Dear colleague,

The linear formula for the wedge pressure on a soft pad replaces the cube of the local slurry gap by the cube of the entry gap. Here I drop that replacement and derive the first correction. The pressure plateau survives unchanged; the correction sits in a layer at the trailing edge. For a long wafer it raises the mean pressure by the fraction 3al/h0, with the symbols defined below.

1. The model and its conventions

A rigid wafer of length L is held at a prescribed height and tilt. It is wide enough across the flow for the problem to be one-dimensional. The pad moves in the +x direction at speed U, from the entry edge x = 0 to the exit edge x = L. The slurry is Newtonian with viscosity μ, its inertia is dropped, and the gauge pressure p is zero at both edges.

The pad has a hard polyurethane body, taken as rigid, under a compliant asperity layer. I model the top of that layer as a smooth, impermeable surface that does not touch the wafer and sinks at once by p/K under the local pressure p. For a layer of thickness t and compressive modulus E, a sinking d is a strain d/t, so p = Ed/t and K = E/t.

Without pressure the gap is h0 − ax, with a > 0. With pressure it is

h = h0 − ax + p/K.

The volume flow per unit width is Uh/2 − h³p′/(12μ), where the prime means d/dx. It is the same at every x, so

(h³p′)′ = 6μUh′ = 6μU(−a + p′/K).

2. Where the assumption enters

Three ratios bring the equation to its simplest form:

X = x/L,  r = l/L,  ε = aL/h0,  with l = h0³K/(6μU).

Write p = KaL·P(X) and h = h0·H(X). Then H = 1 + ε(P − X), and the equation becomes, with primes now meaning d/dX,

(H³P′)′ = (P′ − 1)/r,  P(0) = P(1) = 0.

The parameter ε appears in H³ and nowhere else. Small ε therefore means H³ → 1. The sinking of the pad stays on the right-hand side, where it supplies P′/r, a term of the same order in ε as the imposed tilt.

With H³ = 1 the solution is

P0 = X − g,  g = n[exp(X/r) − 1],  n = 1/[exp(1/r) − 1].

In the original variables this is

p = Ka{x − L[exp(x/l) − 1]/[exp(L/l) − 1]}.

Since the integral of g from 0 to 1 is r − n, the mean of P0 is

M0 = 1/2 − r + n.

For l much smaller than L this tends to 1/2, which is the saturated mean pressure KaL/2.

3. Why the plateau is safe

Put P = X into the full equation. Then H = 1 and P′ = 1, and both sides vanish for every ε. The plateau p = Kax, on which the pad cancels the tilt, thus solves the nonlinear equation as well as the linear one. It also meets the entry condition. What it fails to meet is P(1) = 0 at the exit.

The pressure has to drop there, and the pad rises as it drops. The gap closes from h0 to h0 − aL, so h³ differs from h0³ in this exit layer, whose length scale is l. That is where the correction must come from when l is much smaller than L.

4. The first correction

Set P = P0 + εP1 at fixed r. To first order H³ = 1 − 3εg, and P0′ = 1 − g′. Collecting the terms in ε gives

P1″ − P1′/r = 3[g(1 − g′)]′.

One integration gives

P1′ − P1/r = 3g(1 − g′) + C.

The constant C follows from the two edge conditions. Multiply by exp(−X/r) and integrate from 0 to 1. The left side is then the integral of [P1 exp(−X/r)]′, which is zero. The right side needs three integrals:

∫ exp(−X/r) g dX = n − nr/(1 + n),
∫ exp(−X/r) gg′ dX = n − n²/r,
∫ exp(−X/r) dX = r/(1 + n).

Hence

C = 3n − 3n²(1 + n)/r².

The mean M1 of P1 follows by integrating the first-order equation itself from 0 to 1. The term P1′ integrates to zero, g integrates to r − n, and gg′ integrates to 1/2, because g rises from 0 to 1. So

M1 = r[3/2 − 3(r − n) − C]
   = 3r/2 − 3r² + 3n²(1 + n)/r.

The mean pressure through first order in ε is therefore

p_mean = KaL(M0 + εM1).

The profile is also available in closed form. With Y = exp(X/r),

P1 = 3n[(1 + n/r)XY − nY(Y − 1) − n(1 + n)(Y − 1)/r].

It vanishes at X = 0, where Y = 1, and at X = 1, where Y = (1 + n)/n.

5. The long wafer

When l is much smaller than L, n is exponentially small. Dropping the terms that contain it leaves

M0 = (1 − 2r)/2,  M1 = (3r/2)(1 − 2r).

The factor 1 − 2r cancels in the ratio, and the relative correction to the mean pressure is

εM1/M0 = 3rε = 3al/h0 = aKh0²/(2μU).

The wafer length has dropped out. Lengthening the wafer at fixed a and h0 raises aL/h0, but it also dilutes the exit layer, and the two effects cancel.

The two parts of M1 have separate origins. The positive part, 3r/2, comes from gg′: the closing gap resists the pressure-driven flow in the exit layer, so the pressure drop steepens. The negative part, −3r², comes from g alone: the narrower gap also passes less of the backflow driven by the plateau gradient Ka. For r < 1/2 the first part wins, and the linear formula underestimates the mean pressure.

Close to the exit, the relative local correction is larger than the relative mean one. At a distance s = L − x from the exit, the long-wafer profiles are

P0 = X − exp(−s/l),
P1 = 3exp(−s/l)[X − exp(−s/l)],

so the relative correction to the local pressure is

εP1/P0 = 3ε exp(−s/l).

It tends to 3ε as the exit is approached and decays upstream over the length l.

6. Two checks from outside the expansion

First, the stiff pad. For r → ∞ the pad does not sink, and H = 1 − εX. With P = Q/r the equation reduces to (H³Q′)′ = −1, solved by

Q = X(1 − X)/[(2 − ε)(1 − εX)²].

Its mean is 1/12 + ε/8 through first order. From the general formulas, the expansion n = r − 1/2 + 1/(12r) + … gives n²(1 + n) = r³ − r²/2 + 1/24 + …. Hence M0 → 1/(12r) and M1 → 1/(8r), in agreement. The relative correction on a stiff pad is thus 3ε/2. On the soft pad it is 3rε, smaller by the factor 2r = 2l/L.

Second, the exit layer without expansion in ε. Let u = 1 − H be the relative closing of the gap. Integrate the full equation once and fix the constant on the plateau, where u = 0 and P′ = 1:

(1 − u)³P′ = 1 − u/(εr).

Since P′ = 1 − u′/ε, this becomes

u′ = u[1 − εr(3 − 3u + u²)]/[r(1 − u)³].

For ε < 1 and 3εr < 1 the right side is positive for 0 < u ≤ ε, so the gap leaves the plateau and closes steadily towards the exit. Let the layer start from the plateau infinitely far upstream. Changing the integration variable from X to u, and then setting u = εw, gives the mean

M = 1/2 − r ∫ (1 − εw)³/[1 − εr(3 − 3εw + ε²w²)] dw,

with w running from 0 to 1. To first order in ε the integral is 1 − 3ε/2 + 3εr. This reproduces M0 + εM1 of the long wafer.

7. The size on your pad

The following values define a model of a hard polyurethane pad with a compliant asperity layer. I assume a layer modulus of 2 MPa, a layer thickness of 40 µm and a slurry viscosity of 0.001 Pa s. The prescribed conditions are a pad speed of 1 m/s, a wafer length of 300 mm, an entry gap of 15 µm and an unloaded gap drop aL of 1.5 µm. The results below belong to this model.

The layer stiffness is K = 5.00 × 10¹⁰ Pa/m, and the exit length is l = 28.1 mm. The two ratios are r = 0.0938 and ε = 0.100. The mean pressures are:

Saturated value KaL/2: 37.5 kPa
Linear formula, KaL·M0: 30.5 kPa
First correction, KaL·εM1: +0.857 kPa
Sum: 31.3 kPa
Exit layer without expansion in ε: 31.3 kPa

The correction is 2.81 percent of the linear mean. On a stiff pad with the same ε it would be 15 percent. The unexpanded result differs from the sum by less than a tenth of the correction, so the first order carries most of the effect here.

The table also shows a larger departure from KaL/2 that is present even with h³ replaced by h0³. The finite length of the exit layer lowers the mean by the fraction 2l/L, or 18.8 percent, already within the linear formula. The correction gives back a small part of that loss. If you compare a measured mean with theory, use M0 with its −r before you add εM1.

Near the exit the relative correction is larger. The first-order results for the local pressure are:

Distance from exit | linear pressure | correction
l/4 | 14.8 kPa | +23.4 percent
l | 40.4 kPa | +11.0 percent
2l | 50.8 kPa | +4.06 percent
4l | 45.5 kPa | +0.549 percent

At distance l from the trailing edge the relative correction is 11.0 percent, against 2.81 percent for the mean pressure.

The distance s from the exit runs over the downstream half of the wafer in the plot of the long-wafer pressure profiles, with L = 300 mm, h0 = 15 µm, aL = 1.5 µm, U = 1 m/s, μ = 0.001 Pa s and K = 5.00 × 10¹⁰ Pa/m held fixed. Both the linear and the corrected pressure start from zero at the exit, but the corrected one rises more steeply. Several lengths l upstream the two merge with each other and with the plateau Kax.

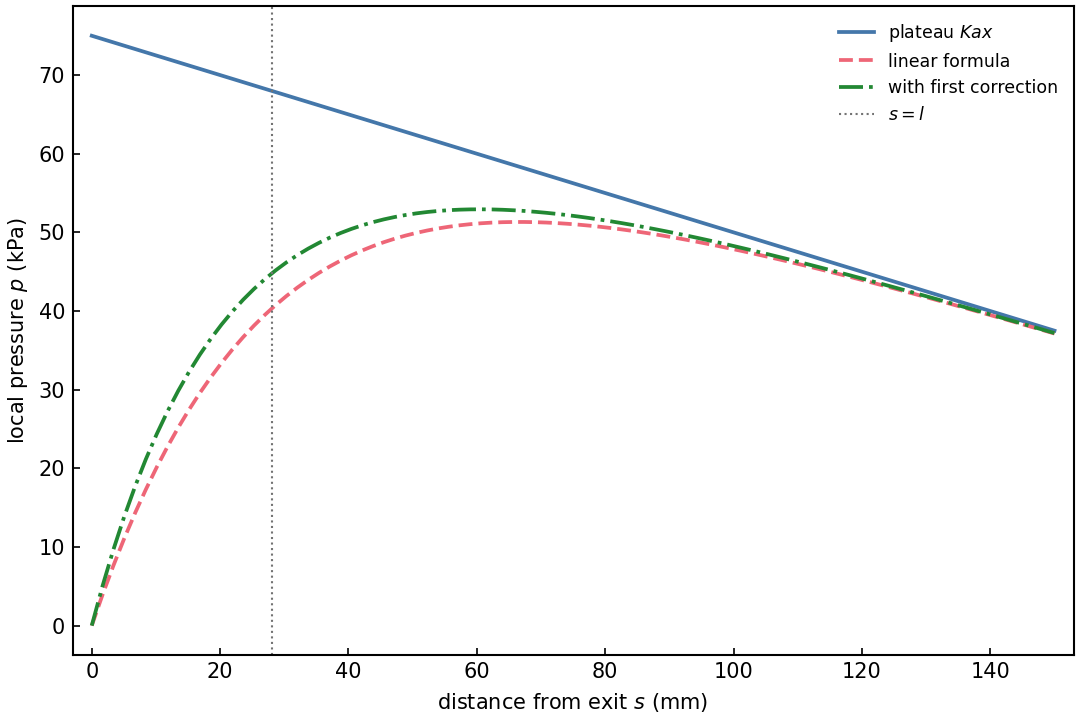

8. What this changes in your analysis

Suppose you infer the tilt from the mean pressure at known h0, K, μ and U. The linear formula returns an apparent tilt a_app = a(1 + 3al/h0), which is too large. To first order the true tilt is

a = a_app(1 − 3a_app·l/h0).

In the model above, the true gap drop of 1.5 µm would be read as 1.54 µm.

The formula aKh0²/(2μU) also tells you which settings bring the correction out. At fixed tilt, entry gap and stiffness, halving the speed doubles the relative correction to the mean, as long as l stays much smaller than L and the correction itself stays small. At fixed tilt, speed and viscosity, it grows as the square of the entry gap, although ε = aL/h0 falls. The reason is that l grows as h0³, so the exit layer lengthens faster than the relative closing of the gap diminishes.

For the mean pressure of a long wafer, then, the first-order size of the error is set by 3al/h0. For the pressure close to the trailing edge it is set by 3aL/h0, and there a small mean error gives no protection.